# Appendix: Spin-flip first-order exchange in a two-orbital model of Li + Li

## Conventions and general statement

Monomers A and B have fixed nuclei. Each is described by one spin multiplet of normalized, antisymmetric wave functions, $\Psi_A(M_A)$ or $\Psi_B(M_B)$, with spins $S_A,S_B\ge 1/2$. Spins are in units of $\hbar$, with Condon–Shortley phases. The intermolecular Coulomb operator $V$ is spin-free.

Let $\Psi_S$ be a normalized combination of monomer products with total spin $S$, where $|S_A-S_B|\le S\le S_A+S_B$. The first-order energy of symmetry-adapted perturbation theory (SAPT) is defined by

$$E^{(10)}(S)=\frac{\langle\Psi_S|V\mathcal A|\Psi_S\rangle}{\langle\Psi_S|\mathcal A|\Psi_S\rangle}=E_{\rm elst}+E^{\rm full}_{\rm exch}(S).\tag{A1}$$

The electrostatic energy $E_{\rm elst}=\langle\Psi_S|V|\Psi_S\rangle$ is independent of $S$ because $V$ is spin-free. On these products the antisymmetrizer $\mathcal A$ is proportional to $1+\mathcal P+\dots$, where $\mathcal P=-\sum_{i\in A,\,j\in B}P_{ij}$ exchanges one pair of electrons and the dots denote multiple exchanges. The single-exchange approximation (called $S^2$, with the letter standing for overlap) drops the multiple exchanges and keeps the terms of (A1) linear in $\mathcal P$:

$$E^{(10)}_{\rm exch}(S)=\langle\Psi_S|W|\Psi_S\rangle,\qquad W=(V-E_{\rm elst})\,\mathcal P .\tag{A2}$$

Each transposition $P_{ij}$ is the product of a spatial exchange and the spin exchange $P^\sigma_{ij}=\tfrac12+2\,\mathbf s_i\cdot\mathbf s_j$. Under separate spin rotations of A and B, $W$ therefore consists of a scalar part and a part that is a vector for each monomer. By the Wigner–Eckart theorem, its matrix in the product space is that of $w_0+w_1\,\mathbf S_A\cdot\mathbf S_B$, with two constants $w_0$ and $w_1$.

To fix the constants, take the antiparallel product and its spin-flipped partner,

$$\Phi_0=\Psi_A(S_A)\,\Psi_B(-S_B),\qquad \Phi_1=\Psi_A(S_A-1)\,\Psi_B(-S_B+1).$$

The ladder operators give $\langle\Phi_0|\mathbf S_A\cdot\mathbf S_B|\Phi_1\rangle=\sqrt{S_AS_B}$, so that

$$\begin{aligned}E_{\rm diag}&\equiv\langle\Phi_0|W|\Phi_0\rangle=w_0-w_1S_AS_B,\\ E_{\rm flip}&\equiv2\sqrt{S_AS_B}\,\langle\Phi_0|W|\Phi_1\rangle=2w_1S_AS_B .\end{aligned}\tag{A3}$$

Projecting $\Phi_0$ on total spin $S$ gives an eigenfunction of $\mathbf S_A\cdot\mathbf S_B$ with eigenvalue $\tfrac12[S(S+1)-S_A(S_A+1)-S_B(S_B+1)]$. Eliminating $w_0$ and $w_1$ yields the general statement

$$\begin{aligned}E^{(10)}_{\rm exch}(S)&=E_{\rm diag}+Z\,E_{\rm flip},\\ Z&=\frac{S(S+1)+2S_AS_B-S_A(S_A+1)-S_B(S_B+1)}{4S_AS_B}.\end{aligned}\tag{A4}$$

If the projected function is written $\Psi_S=c_0\Phi_0+c_1\Phi_1+\dots$, the $\Phi_0$ component of its eigenvalue equation gives $Z=c_1/(2\sqrt{S_AS_B}\,c_0)$, a ratio of Clebsch–Gordan coefficients. Subtracting neighbouring levels in (A4) gives the Landé interval rule,

$$E^{(10)}_{\rm exch}(S)-E^{(10)}_{\rm exch}(S-1)=\frac{S}{2S_AS_B}\,E_{\rm flip}.\tag{A5}$$

## Two electrons in two orbitals

Two monomers with nonzero spin need at least one electron each. To model Li + Li at this size, collapse each $1s^2$ core onto its nucleus, leaving a point charge $+e$ that takes no part in exchange. The two centres are a distance $R$ apart. Electron 1 occupies a real normalized orbital $a$ on A, and electron 2 an orbital $b$ on B. With $\kappa=e^2/4\pi\varepsilon_0$,

$$V=\kappa\left(\frac1R-\frac1{r_{1B}}-\frac1{r_{2A}}+\frac1{r_{12}}\right).$$

Three spatial integrals enter:

$$\Delta=\langle a|b\rangle,\qquad J=\langle a(1)b(2)|V|a(1)b(2)\rangle,\qquad K=\langle a(1)b(2)|V|b(1)a(2)\rangle .$$

Here $E_{\rm elst}=J$ and $W=-(V-J)P_{12}$. The two products are $\Phi_0=a(1)b(2)\uparrow\downarrow$ and $\Phi_1=a(1)b(2)\downarrow\uparrow$. Spin exchange turns $\uparrow\downarrow$ into the orthogonal function $\downarrow\uparrow$ and conversely. Since $2\sqrt{S_AS_B}=1$, definitions (A3) give

$$E_{\rm diag}=0,\qquad E_{\rm flip}=J\Delta^2-K .\tag{A6}$$

The diagonal element vanishes because, with the cores collapsed, $\Phi_0$ contains no intermolecular pair of electrons with equal spin projection.

The model can also be solved without (A4). Projection of $\Phi_0$ gives the singlet $(\Phi_0-\Phi_1)/\sqrt2$ and the triplet $(\Phi_0+\Phi_1)/\sqrt2$, on which $P^\sigma_{12}$ has the eigenvalues $z=-1$ and $z=+1$. The complete antisymmetrizer is proportional to $1-P_{12}$, so (A1) becomes

$$E^{(10)}=\frac{J-zK}{1-z\Delta^2},\qquad E^{\rm full}_{\rm exch}=\frac{z\,(J\Delta^2-K)}{1-z\Delta^2}.\tag{A7}$$

Every exchange carries one factor $z$, and the term linear in $z$ is $zE_{\rm flip}$. For $S_A=S_B=1/2$, the general formula gives $Z=S(S+1)-1$, which is $-1$ for the singlet and $+1$ for the triplet. Thus $z=Z$, and the direct solution reproduces (A4).

Equation (A7) also measures the truncation. The single-exchange energy is $1-Z\Delta^2$ times the full one. The triplet lies above the singlet by $2E_{\rm flip}$ in the single-exchange approximation and by $2E_{\rm flip}/(1-\Delta^4)$ without it.

## Closed form and numbers

Assume Gaussian orbitals, $a=(2\eta/\pi)^{3/4}\exp(-\eta r_A^2)$ and likewise $b$, and define $x=\sqrt\eta\,R$ and $\epsilon=\kappa\sqrt\eta$. The densities $a^2$ and $b^2$ are normalized Gaussian clouds of exponent $2\eta$. The product $ab$ is $\Delta$ times the same cloud centred at the midpoint, with $\Delta=\exp(-x^2/2)$.

In units of $\kappa$, the Coulomb integral of such a cloud with a unit point charge at distance $d$ is $\operatorname{erf}(\sqrt{2\eta}\,d)/d$. For two clouds it is $\operatorname{erf}(\sqrt\eta\,d)/d$, which tends to $2\sqrt{\eta/\pi}$ as $d\to0$. Summing the four terms of $V$ gives

$$J=\epsilon\,\frac{1-2\operatorname{erf}(\sqrt2\,x)+\operatorname{erf}x}{x},\qquad K=\epsilon\Delta^2\left[\frac{1-4\operatorname{erf}(x/\sqrt2)}{x}+\frac2{\sqrt\pi}\right],$$

and hence

$$E_{\rm flip}=\epsilon\,e^{-x^2}\left[\frac{4\operatorname{erf}(x/\sqrt2)-2\operatorname{erf}(\sqrt2\,x)+\operatorname{erf}x}{x}-\frac2{\sqrt\pi}\right].\tag{A8}$$

With an assumed exponent $\eta$ = 0.15 Å⁻², the energy scale is $\epsilon$ = 5.58 eV. The following values belong to this model. Energies are in meV, and the single-exchange energies of singlet and triplet are $-E_{\rm flip}$ and $+E_{\rm flip}$.

| $R$ (Å) | $\Delta^2$ | $E_{\rm elst}$ | $E_{\rm flip}$ | $E^{\rm full}_{\rm exch}(0)$ | $E^{\rm full}_{\rm exch}(1)$ |
|---|---|---|---|---|---|
| 3 | 0.259 | −288 | 806.0 | −640.1 | 1088 |
| 4 | 0.0907 | −88.4 | 242.3 | −222.2 | 266.5 |
| 5 | 0.0235 | −17.1 | 40.48 | −39.55 | 41.46 |
| 6 | 0.00452 | −2.42 | 3.212 | −3.198 | 3.227 |

At all four distances $E_{\rm flip}$ is positive, so the singlet lies lower. For the assumed Gaussians the bracket in (A8) changes sign at $R$ = 6.79 Å, where the order of the two levels reverses. Equation (A4) holds for either sign.

Compared with the single-exchange energies $\pm E_{\rm flip}$, which are symmetric about zero, the full energies (A7) lie higher for both triplet and singlet over the plotted range of $R$, with $\eta$ fixed at 0.15 Å⁻². At $R$ = 3 Å the full triplet energy is larger than $E_{\rm flip}$ by 35%, and the full singlet energy is smaller in magnitude by 21%. Each pair of curves merges as $R$ grows and the overlap in the denominator $1-Z\Delta^2$ dies away.

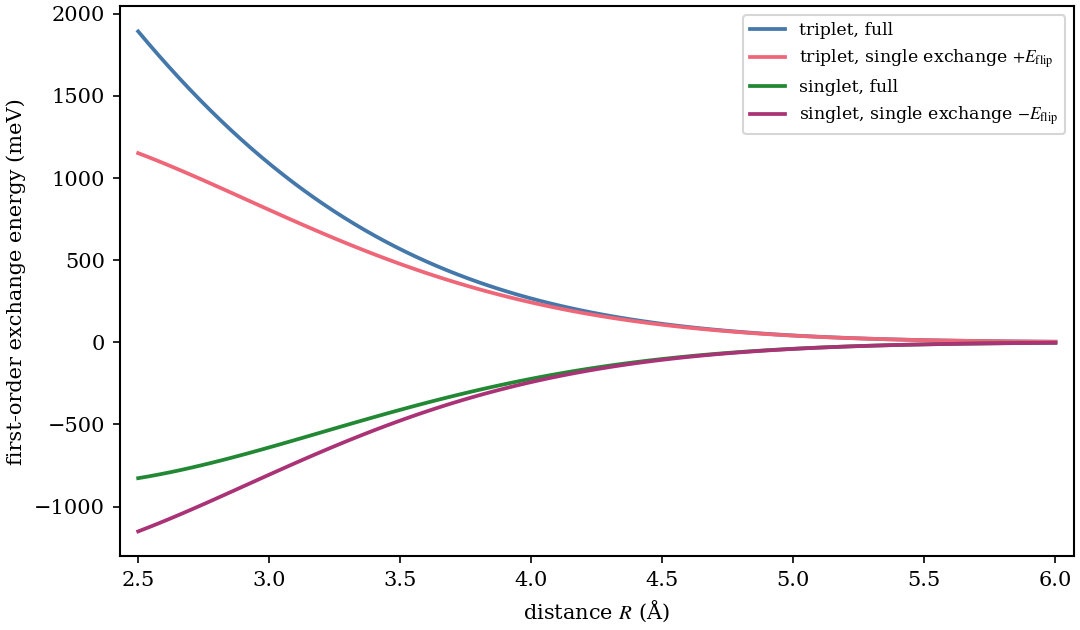

## The smallest multiplet with two intervals

A multiplet has $2\min(S_A,S_B)+1$ levels. The two doublets of Li + Li thus have one interval, and a ratio of intervals requires $S_A,S_B\ge1$, that is, at least four electrons.

Extend the model by placing $2S_A-1$ spectator electrons on A and $2S_B-1$ on B, coupled with the valence electron of their centre to maximum spin. Assume that the spectator orbitals are point-like, so that the product of each with any other orbital is zero, and count their charge in the net core charge $+e$. Permutations that move a spectator then contribute nothing. The integrals $\Delta$, $J$ and $K$ are unchanged, and (A7) holds with $z$ equal to the expectation value of $P^\sigma_{12}$ for the two valence electrons.

A maximum-spin state is symmetric in the $2S_A$ spins of A, so within this multiplet $\mathbf s_1$ has the matrix elements of $\mathbf S_A/2S_A$. The same argument applies to B, and therefore

$$P^\sigma_{12}\;\to\;\frac12+\frac{\mathbf S_A\cdot\mathbf S_B}{2S_AS_B}.\tag{A9}$$

The eigenvalue of (A9) is $Z$. In this model the coefficient in (A4) is thus the mean spin exchange of the two overlapping electrons, and (A6) holds for all $S_A$ and $S_B$.

One spectator on each centre gives two triplet monomers. At $R$ = 4 Å their exchange energies, in meV, are:

| $S$ | $Z$ | $E^{(10)}_{\rm exch}=ZE_{\rm flip}$ | $E^{\rm full}_{\rm exch}$ |
|---|---|---|---|
| 0 | $-1/2$ | −121.2 | −115.9 |
| 1 | $0$ | 0 | 0 |
| 2 | $1$ | 242.3 | 266.5 |

The single-exchange intervals are $E_{\rm flip}/2$ and $E_{\rm flip}$, in the ratio required by (A5). With the denominator of (A7) retained, the ratio becomes

$$\frac{E^{\rm full}_{\rm exch}(2)-E^{\rm full}_{\rm exch}(1)}{E^{\rm full}_{\rm exch}(1)-E^{\rm full}_{\rm exch}(0)}=\frac{2+\Delta^2}{1-\Delta^2}.$$

This equals 2.30 at $R$ = 4 Å and 2.01 at $R$ = 6 Å. It exceeds the Landé value 2 by $3\Delta^2/(1-\Delta^2)$, so the full first-order multiplet of the model approaches the Heisenberg pattern of (A4) as the overlap tends to zero.